Student: A source line runs from x = 0 to x = L between two metal straps, and NAND strings feed current into it all along the way. I want its potential at the midpoint, and then the error this causes in a sensed threshold. What exactly is assumed?

Lecturer: For the line, take four premises.

(1) The state is steady, so no current goes into charging capacitances.
(2) The line has a constant resistance r per unit length.
(3) Both straps are at ground potential: V(0) = V(L) = 0.
(4) The strings deliver a uniform current j per unit length, with j > 0 for current entering the line.

Let I(x) be the current in the line, counted positive towards increasing x. All potentials are measured from ground.

Student: Then start with the current balance.

Lecturer: Consider the piece between x and x + Δx. The current leaving at its right end equals the current entering at its left end plus what the strings inject:

I(x + Δx) = I(x) + j Δx.

Dividing by Δx and letting Δx go to zero gives

dI/dx = j.

Ohm's law for the same piece says that the potential falls in the direction of the current:

dV/dx = −r I.

Differentiating the second equation and inserting the first gives

d²V/dx² = −r j.

Student: Two integrations, two constants. The straps fix them?

Lecturer: Yes. The first integration gives I(x) = I₀ + j x, where I₀ = I(0). Putting this into Ohm's law and integrating from the left strap, where V = 0, gives

V(x) = −r (I₀ x + j x²/2).

At the right strap V(L) = 0, so I₀ L + j L²/2 = 0 and I₀ = −j L/2. Therefore

I(x) = j (x − L/2),
V(x) = (r j/2) x (L − x).

The current is negative in the left half and positive in the right half, so each half drains to its nearer strap. Each strap receives j L/2 from this segment, and together they receive j L, the whole injected current.

Student: And the midpoint is the worst place?

Lecturer: Complete the square:

x (L − x) = L²/4 − (x − L/2)².

The subtracted square is zero at x = L/2 and positive elsewhere. The midpoint therefore has the highest potential, and its rise is

B = V(L/2) = r j L²/8.

Student: I object to the 8. Half the total current, j L/2, flows through half the line, whose resistance is r L/2. The product is r j L²/4.

Lecturer: That product assumes that the current j L/2 flows through the entire half. It reaches this value at the strap. At the midpoint the line current is zero, and in between it grows linearly. Its average over the half is j L/4, and

(j L/4)(r L/2) = r j L²/8.

Your estimate would hold if all the current entered at the midpoint.

Student: Second objection. Strings are separate objects, and you have smeared them into a continuous density. After a first sensing pass has removed many of them, the remaining ones are farther apart.

Lecturer: Then calculate with separate strings. Let one string inject a current i at distance a from the left strap, with a ≤ L/2. Call the potential at the injection point U. The current divides between the two grounded paths:

U/(r a) + U/(r (L − a)) = i.

The left side equals U L/(r a (L − a)), so

U = i r a (L − a)/L.

To the right of the injection point nothing else enters, so the potential falls linearly from U to zero over the length L − a. The midpoint is a distance L/2 from the right strap, and its potential is

U (L/2)/(L − a) = r i a/2.

For a string in the right half the mirror image applies. In both cases the contribution is r i/2 times the distance to the nearer strap.

Student: And several strings simply add?

Lecturer: With the injected currents specified, the line equations are linear, so the contributions add. Put equal currents i at x = k d for k = 1, 2, …, N − 1, with L = N d and N even. The distances to the nearer strap are d times min(k, N − k). Their sum contains each integer from 1 to N/2 − 1 twice and the integer N/2 once:

Σ min(k, N − k) = (N/2 − 1)(N/2) + N/2 = N²/4.

The midpoint rise is therefore

B = (r i d/2)(N²/4) = r i d N²/8 = r (i/d) L²/8.

With j = i/d this is the continuum result. For this arrangement, smearing the strings introduces no error at the midpoint.

Student: Third objection. The currents need not be equal. A string near the midpoint sees a higher source potential than one near a strap.

Lecturer: The sum then gives a bound. Every weight, r/2 times a distance, is positive. If no string at these positions carries more than i, replacing every current by i cannot lower the midpoint potential. Hence r (i/d) L²/8 is an upper bound for unequal currents, and it is reached when all of them equal i.

Student: That settles the line. Now the cell. If its source rises by B, its gate-to-source voltage drops by B. I would therefore expect the threshold to appear shifted by B, without any further factor.

Lecturer: That leaves out the body. Take these premises for the selected cell.

(5) The string is planar, and its well, the body of every cell, is held at ground.
(6) The channel is long, its mobility μ is constant, and the cell is in strong inversion. At a point with channel potential u, the magnitude of the mobile charge per area is C (V_G − V_T − n u), as long as this is positive.

Here C is the effective capacitance per area between control gate and channel, V_G is the gate voltage, and V_T is the threshold with the source at body potential. The body-effect slope factor n is taken as constant, with n > 1.

Student: Where does the extra n − 1 come from?

Lecturer: Set the charge at the source to zero, with source potential V_S. The gate is then at V_T + n V_S, which lies V_T + (n − 1) V_S above the source. So when the source rises by B, two things happen: the gate-to-source voltage drops by B, and the threshold measured from the source grows by (n − 1) B. Together they make n B.

Student: That is the edge of conduction. A sense amplifier compares a finite current with a trip level.

Lecturer: Then we need the current. Let y run along the channel from source to drain. At each point the drift current is

I_c = μ W C (V_G − V_T − n u) du/dy,

where W is the channel width. In the steady state I_c is the same at every y. Integrate over the channel length ℓ and define K = μ C W/ℓ:

I_c = K ∫ (V_G − V_T − n u) du, from u = V_S up to the drain end.

The charge vanishes at the pinch-off potential

V_P = (V_G − V_T)/n.

If the drain potential V_D is at least V_P, the cell is saturated. In this model the integral then stops at V_P, and the remaining drain voltage adds no current. With q = V_G − V_T − n u we have du = −dq/n, and q runs from V_G − V_T − n V_S down to zero. Hence

I_c = (K/(2n)) (V_G − V_T − n V_S)².

Student: So gate and source enter through the combination V_G − n V_S.

Lecturer: Yes, and this fixes the shift. One more premise connects the cell to the line.

(7) The bit-line voltage is fixed. The pass cells between the selected cell and the source line drop a voltage that depends on the string current alone and does not decrease when that current increases. The same holds for the pass cells on the bit-line side.

Let S₀ be the drop on the source side at the trip current I_t. At the trip point V_S = S₀ + B. Setting I_c = I_t and taking the positive root, since the charge at the source is positive, gives

V_G,trip = V_T + n (S₀ + B) + √(2 n I_t/K).

On a line without resistance B is zero, and the other terms are the same. The difference is the apparent threshold shift:

ΔV_app = n B = n r j L²/8.

The sign is positive: the cell needs a higher gate voltage to reach the trip current, so it looks more strongly programmed than it is.

Student: What if the well is tied to the source line near the cell, so that it rises by B too?

Lecturer: That replaces premise (5). Measured from the body, the source is then at S₀ with or without the rise, while the gate is at V_G − B. To restore the same current, the gate has to be raised by B. In that connection the shift is B, as you first expected. With the well held at ground it is n B.

Student: And does saturation really matter, or is it decoration?

Lecturer: It matters. If V_D is below V_P, the integral runs from V_S to V_D:

I_c = K (V_D − V_S) [V_G − V_T − n (V_D + V_S)/2].

Solve this for the gate voltage at I_c = I_t:

V_G = V_T + n (V_D + V_S)/2 + I_t/(K (V_D − V_S)).

Now raise the source from S₀ to S₀ + B at fixed V_D, with V_D still above the source. Write D = V_D − S₀. The gate has to move by

n B/2 + I_t B/(K D (D − B)).

This depends on the drain voltage and on the trip current. If the cell is unsaturated already at B = 0, the charge at its drain is positive there, which means I_t > n K D²/2. The second term then exceeds (n B/2) D/(D − B), which is larger than n B/2. The shift is therefore larger than n B. Saturation removes this dependence on the drain.

Student: So I must check saturation at the trip point.

Lecturer: Yes. Insert V_G,trip into V_P. The condition becomes

V_D ≥ S₀ + B + √(2 I_t/(n K)).

Student: Now the two-pass read. The first pass finds the highly conducting strings and locks them out. Which j belongs in the formula for the second pass?

Lecturer: The current density that flows during the second pass. A locked-out string has its bit line disconnected, so in the steady state it injects nothing. The remaining strings do not simply keep their first-pass currents. With the line lower, a saturated cell at the same gate voltage has a larger V_G − V_T − n V_S and tends to conduct more.

Student: Give me numbers, then.

Lecturer: Take a model array. The straps are L = 16 µm apart. The assumed line resistance is r = 500 Ω/µm. The lockout level equals the trip current, I_t = 80 nA. In the second pass the strings that still conduct are assumed to lie d = 160 nm apart, each carrying I_t, including the tested one at the midpoint. There are 99 of them between the straps, so the midpoint is a string position. Their current density is

j₂ = I_t/d = 0.500 µA/µm.

The midpoint rise in the second pass is

B₂ = r j₂ L²/8 = 8 mV.

With an assumed slope factor n = 1.2, the apparent threshold shift is

n B₂ = 9.60 mV.

Student: You still owe me the saturation check.

Lecturer: Assume K = 2 µA/V², a source-side drop S₀ = 40 mV at the trip current, and a drain potential V_D = 0.6 V at the trip point. The pinch-off potential is then

V_P = S₀ + B₂ + √(2 I_t/(n K)) = 0.306 V.

This is below V_D, so the cell is saturated and the factor n applies.

Student: And what did the lockout gain?

Lecturer: Model the first pass by an assumed uniform density j₁ = 5 µA/µm, with the tested string at its trip current. The same formula gives B₁ = 80 mV and an apparent shift n B₁ = 96 mV. The pinch-off potential is 0.378 V, so the tested cell is saturated here too.

Now let the read voltage lie an assumed 30 mV above the gate voltage at which this cell would trip on a resistance-free line. In the first pass the shift exceeds this margin, so the gate is below the trip voltage. In the second pass the shift is smaller than the margin, so the gate is above it.

The plot below shows the apparent shift n V(x) against the position x of the tested cell, for uniform densities j₁ = 5 µA/µm and j₂ = 0.500 µA/µm, with L = 16 µm, r = 500 Ω/µm and n = 1.2 held fixed. In the first pass the shift exceeds the margin of 30 mV everywhere except near the straps. In the second pass it stays below the margin along the whole line, with its largest value at the midpoint.

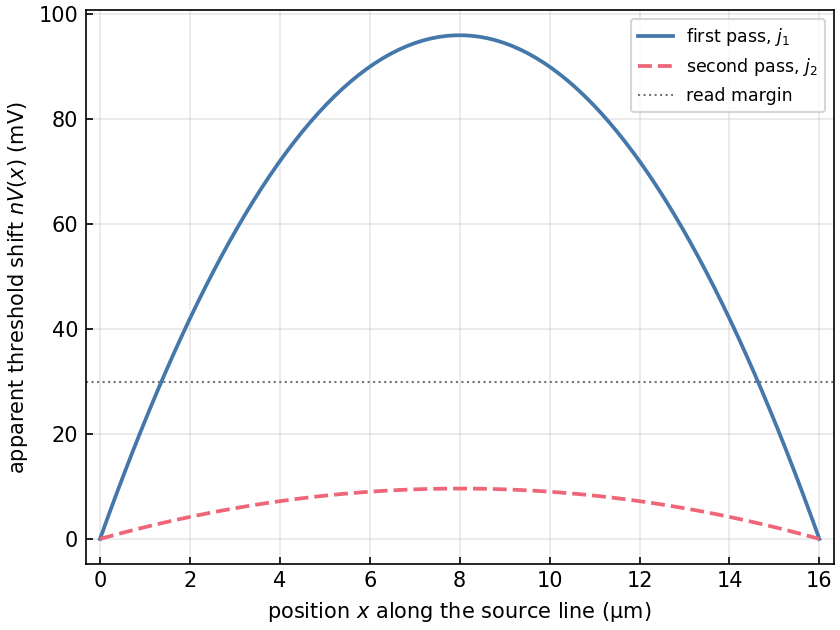

Student: But when the tested string departs from the trip current, it changes the line potential itself. Could that reverse the decision?

Lecturer: No, with the other string currents held fixed. Suppose the gate is above its trip voltage and the current is nevertheless at or below I_t. Then the line rise and the pass-cell drops are no larger than at the trip point. The cell's source is no higher and its drain is no lower, while its gate is higher. The channel integral then gives a current above I_t, which contradicts the supposition. The reversed argument shows that a gate below the trip voltage gives a current below I_t.

So the tested cell is read as off in the first pass and is not locked out. In the second pass it is read as on, which is the result a resistance-free line would give. The shift that remains at the midpoint is n r j₂ L²/8 = 9.60 mV.